\section*{Minimum die thickness for peeling from a flat tape}

A die of thickness $h$ is bent away from a tape that is held flat and rigid. The adhesion energy $\Gamma$ is the energy needed per unit area to separate die and tape. The die has plane-strain modulus $E'$ and breaks when the tension at its surface reaches $\sigma_f$. While the peel front advances, the surface stress there is $\sigma_p$, and the die peels before it breaks if and only if $h$ exceeds $h_{\min}$:
\begin{equation}
\sigma_p=\sqrt{\frac{6E'\Gamma}{h}},\qquad h>h_{\min}=\frac{6E'\Gamma}{\sigma_f^{2}} .
\label{eq:result}
\end{equation}
The comments below supply the steps behind these two formulas.

\paragraph{To ``a die on a flat tape'': the premises.}
The die is a linear elastic, isotropic plate, free of stress before loading. It bends to a cylindrical shape with small slopes, as an Euler--Bernoulli beam without shear deformation. Forces, moments and energies are taken per unit width, and $E'=E/(1-\nu^2)$ with Young's modulus $E$ and Poisson's ratio $\nu$. The peel front is straight, and a length $a>0$ of the die is already free. The tape stores no energy, and the weight of the die is left out of the model.

\paragraph{To the numbers: a model die.}
The example is a model of a GaAs die of thickness $h=100\,\mu$m on thermal-release tape. Its modulus $E'=100$ GPa and strength $\sigma_f=200$ MPa are assumed. The tape is represented by two assumed adhesion energies, $\Gamma=10$ J/m$^2$ before heating and $\Gamma=1$ J/m$^2$ after it. The resulting stresses and thicknesses belong to this model. Unless heating is mentioned, the first adhesion energy applies.

\subsection*{Wrong attempt: ``thinner is safer''}

\paragraph{This argument is wrong, and so is its answer.}
It starts from a thicker reference die, $h_r=400\,\mu$m, with the same modulus and strength. With bending stiffness $E'h_r^3/12$, its bending energy per unit area at curvature $\kappa$ is $E'h_r^3\kappa^2/24$. Setting this equal to $\Gamma$ gives the curvature at its peel front:
\begin{equation}
\kappa_r=\sqrt{\frac{24\,\Gamma}{E'h_r^{3}}},\qquad \frac{1}{\kappa_r}=163\ \mathrm{mm}.
\label{eq:ref}
\end{equation}
The argument continues: a thinner die is more flexible, so it follows the same bend with less effort, and the tape lets go at the same curvature,
\begin{equation}
\kappa_0(h)=\kappa_r\quad\text{for every } h \qquad\text{(wrong)}.
\label{eq:fault}
\end{equation}
The surface strain is half the thickness times the curvature, and the stress at the front of the thin die would be
\begin{equation}
\sigma_{\mathrm{wrong}}=\frac{E'h\,\kappa_r}{2}=30.6\ \mathrm{MPa}\qquad\text{(wrong)}.
\label{eq:wrongstress}
\end{equation}
This lies below $\sigma_f$, so the die is declared safe. Requiring $\sigma_{\mathrm{wrong}}<\sigma_f$ even produces a greatest permitted thickness,
\begin{equation}
h<\frac{2\sigma_f}{E'\kappa_r}=653\ \mu\mathrm{m}\qquad\text{(wrong)}.
\label{eq:wronglimit}
\end{equation}

\paragraph{The symptom: the energy does not suffice.}
Put the curvature $\kappa_r$ into the bending energy of the thin die:
\begin{equation}
\frac{E'h^3\kappa_r^2}{24}=\Gamma\left(\frac{h}{h_r}\right)^{3}=0.156\ \mathrm{J/m^2}.
\label{eq:symptom}
\end{equation}
The tape demands 10 J/m$^2$, which is 64 times as much. At the stress in (\ref{eq:wrongstress}) the front has not begun to move. The die is intact there, but it is still attached. The limit $h\to0$ shows the same defect: the stress in (\ref{eq:wrongstress}) and the energy in (\ref{eq:symptom}) both go to zero, while the energy needed for separation stays at $\Gamma$.

\paragraph{The faulty line.}
It is (\ref{eq:fault}). Flexibility means that a given curvature needs a smaller moment. It does not mean that the curvature is given. The tape prescribes an energy per unit area, and a more flexible die must bend more sharply to supply it. Equation (\ref{eq:wrongstress}) would hold for a die forced onto a cylinder of fixed radius $1/\kappa_r$, which is a different loading.

\subsection*{The mended derivation}

\paragraph{To ``the surface stress'': which surface?}
Let $z$ be the height above the mid-plane of the die, with the tape below. Lifting the free end gives a positive curvature $\kappa$, and the stress along the die is
\begin{equation}
\sigma(z)=-E'\kappa z .
\end{equation}
It is tensile for $z<0$. The face under tension is therefore the one that was on the tape, and $\sigma_f$ must be the strength of that face. The moment, counted positive for positive curvature, is
\begin{equation}
M=-\int_{-h/2}^{h/2}\sigma z\,dz=D\kappa,\qquad D=\frac{E'h^3}{12}.
\label{eq:moment}
\end{equation}
The tension at $z=-h/2$ follows as
\begin{equation}
\sigma_{\max}=\frac{E'h\kappa}{2}=\frac{6M}{h^2}.
\label{eq:surface}
\end{equation}

\paragraph{To ``the energy released at the front'': why half of $M\kappa$?}
Let the free end carry a constant lifting force $P\ge0$ and a constant moment $M_1\ge0$, not both zero. At distance $s$ from this end the moment is $M(s)=M_1+Ps$. The elastic energy is
\begin{equation}
U(a)=\int_0^a\frac{(M_1+Ps)^2}{2D}\,ds .
\end{equation}
By Clapeyron's theorem for a linear elastic body, the constant loads acting through the final displacements account for $2U$. The potential energy of die and loads is thus $U-2U=-U$. The energy released per unit area of new free surface is its decrease with $a$:
\begin{equation}
\mathcal G=\frac{dU}{da}\bigg|_{P,M_1}=\frac{M_0^2}{2D},\qquad M_0=M_1+Pa .
\label{eq:release}
\end{equation}
For a pure end moment this can be read directly: an advance $da$ lets the load do the work $M_0\kappa_0\,da$, of which half is stored in the newly bent piece and half is available for separation.

\paragraph{To ``constant loads'': what if the end is held at a fixed height?}
Let the end be lifted by $\delta$ without an end moment, and let $x$ be the distance from the front. The beam shape is
\begin{equation}
w(x)=\frac{\delta\,(3ax^2-x^3)}{2a^3}.
\end{equation}
Its elastic energy is $U=3D\delta^2/(2a^3)$. The end does no work when $\delta$ is fixed, so
\begin{equation}
\mathcal G=-\frac{dU}{da}\bigg|_{\delta}=\frac{9D\delta^2}{2a^4}=\frac{D\,[w''(0)]^2}{2}=\frac{M_0^2}{2D}.
\end{equation}
The two ways of loading give the same relation between the released energy and the moment at the front.

\paragraph{To ``while the peel front advances''.}
The front starts to move when $\mathcal G=\Gamma$. By (\ref{eq:release}) this happens at the peel moment
\begin{equation}
M_p=\sqrt{2D\Gamma}=\sqrt{\frac{E'\Gamma h^3}{6}} .
\label{eq:peelmoment}
\end{equation}
Inserting it into (\ref{eq:surface}) gives
\begin{equation}
\sigma_p=\frac{6M_p}{h^2}=\sqrt{\frac{6E'\Gamma}{h}} ,
\end{equation}
which is the first part of (\ref{eq:result}). The stress rises as the die becomes thinner.

\paragraph{To the missing length $a$.}
Neither $M_p$ nor $\sigma_p$ contains $a$. With an end force alone, a longer free part lowers the force needed, $P=M_p/a$, but leaves the moment at the front unchanged. A longer lever therefore brings no relief in stress. Since $M(s)$ does not decrease towards the front for $P,M_1\ge0$, no point of the free part carries a larger surface tension than the front does.

\paragraph{To ``before it breaks'': which event comes first?}
Raise the moment at the front from zero. The die breaks at
\begin{equation}
M_f=\frac{\sigma_f h^2}{6},
\end{equation}
and the front moves at $M_p$. Their ratio is
\begin{equation}
\frac{M_p}{M_f}=\sqrt{\frac{6E'\Gamma}{\sigma_f^2h}}=\sqrt{\frac{h_{\min}}{h}} .
\label{eq:order}
\end{equation}
Peeling comes first if and only if $M_p<M_f$, hence $h>h_{\min}$. At $h=h_{\min}$ both thresholds are reached together. Thinning lowers both moments, but $M_f$ falls as $h^2$ and $M_p$ as $h^{3/2}$. The reserve against fracture shrinks even though the die becomes easier to bend.

\paragraph{To ``more flexible'': the same comparison in radii.}
The die can be bent down to the radius $R_f$ before it breaks, and peeling requires the radius $R_p$:
\begin{equation}
R_f=\frac{E'h}{2\sigma_f},\qquad R_p=\frac{D}{M_p}=\sqrt{\frac{E'h^3}{24\,\Gamma}} .
\label{eq:radii}
\end{equation}
A thinner die does tolerate a smaller radius. The radius it needs for peeling shrinks faster, as $h^{3/2}$ against $h$. This is the part of the truth in ``flexible'' that the wrong attempt kept, together with the part that it dropped.

\paragraph{To $h_{\min}$: a reading as stored energy.}
Integrating $\sigma^2/(2E')$ through the thickness gives the bending energy per unit area, $\sigma_{\max}^2h/(6E')$. The most that the die can hold without breaking is
\begin{equation}
\Gamma_{\max}=\frac{\sigma_f^2h}{6E'} .
\label{eq:capacity}
\end{equation}
The condition $h>h_{\min}$ is the same as $\Gamma<\Gamma_{\max}$. Halving the thickness halves the adhesion energy from which the die can be peeled.

\subsection*{Size of the error}

\paragraph{The die of 100 $\mu$m before heating.}
The two calculations compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong attempt & Mended \\
\hline
Radius at the front (mm) & 163 & 20.4 \\
Energy supplied (J/m$^2$) & 0.156 & 10 \\
Surface stress for peeling (MPa) & 30.6 & 245 \\
Thickness limit ($\mu$m) & at most 653 & at least 150 \\
\hline
\end{tabular}
\end{center}

The stress was underestimated by the factor
\begin{equation}
\frac{\sigma_p}{\sigma_{\mathrm{wrong}}}=\left(\frac{h_r}{h}\right)^{3/2}=8.0 .
\label{eq:error}
\end{equation}
The verdict is reversed as well. The required stress exceeds $\sigma_f=200$ MPa, so the die breaks before the front moves. In terms of radii, it breaks at $R_f=25$ mm, before the bend is tight enough for peeling. The reference die peels intact, at 122 MPa. Its success does not carry over to the thinner die.

\paragraph{The same die after heating.}
With the lower adhesion energy the peel stress is 77.5 MPa and the minimum thickness is 15 $\mu$m. The model die now peels before it breaks. By (\ref{eq:capacity}), the change of verdict occurs when the adhesion energy drops below $\Gamma_{\max}=6.67$ J/m$^2$. What saves the thin die is the weaker bond, since its flexibility was the same before heating.

The peel stress $\sigma_p$ falls with increasing thickness, whereas the stress of the wrong attempt rises and meets the curve before heating only at the reference thickness $h_r=400\,\mu$m. The figure shows these stresses against $h$ for $E'=100$ GPa, with $\Gamma=10$ J/m$^2$ before heating and in the wrong attempt, and $\Gamma=1$ J/m$^2$ after heating. Each curve of $\sigma_p$ crosses the strength $\sigma_f=200$ MPa at its $h_{\min}$, 150 $\mu$m before heating and 15 $\mu$m after it, and the die peels intact to the right of that crossing.

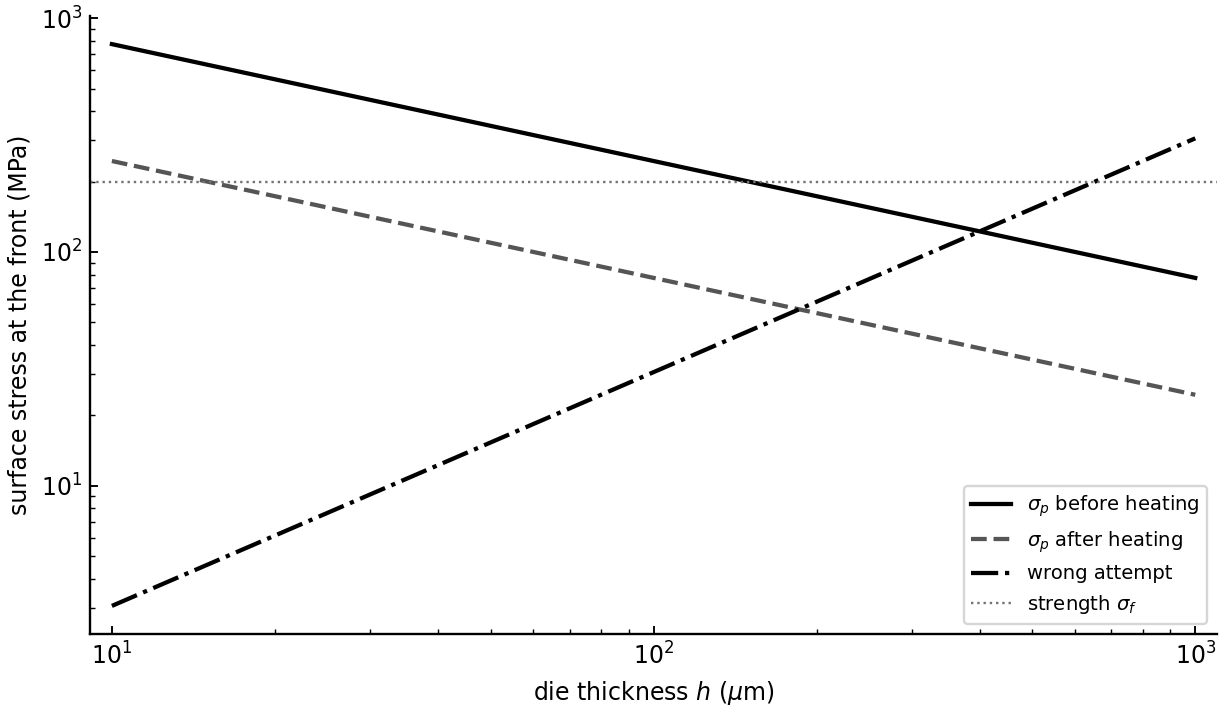

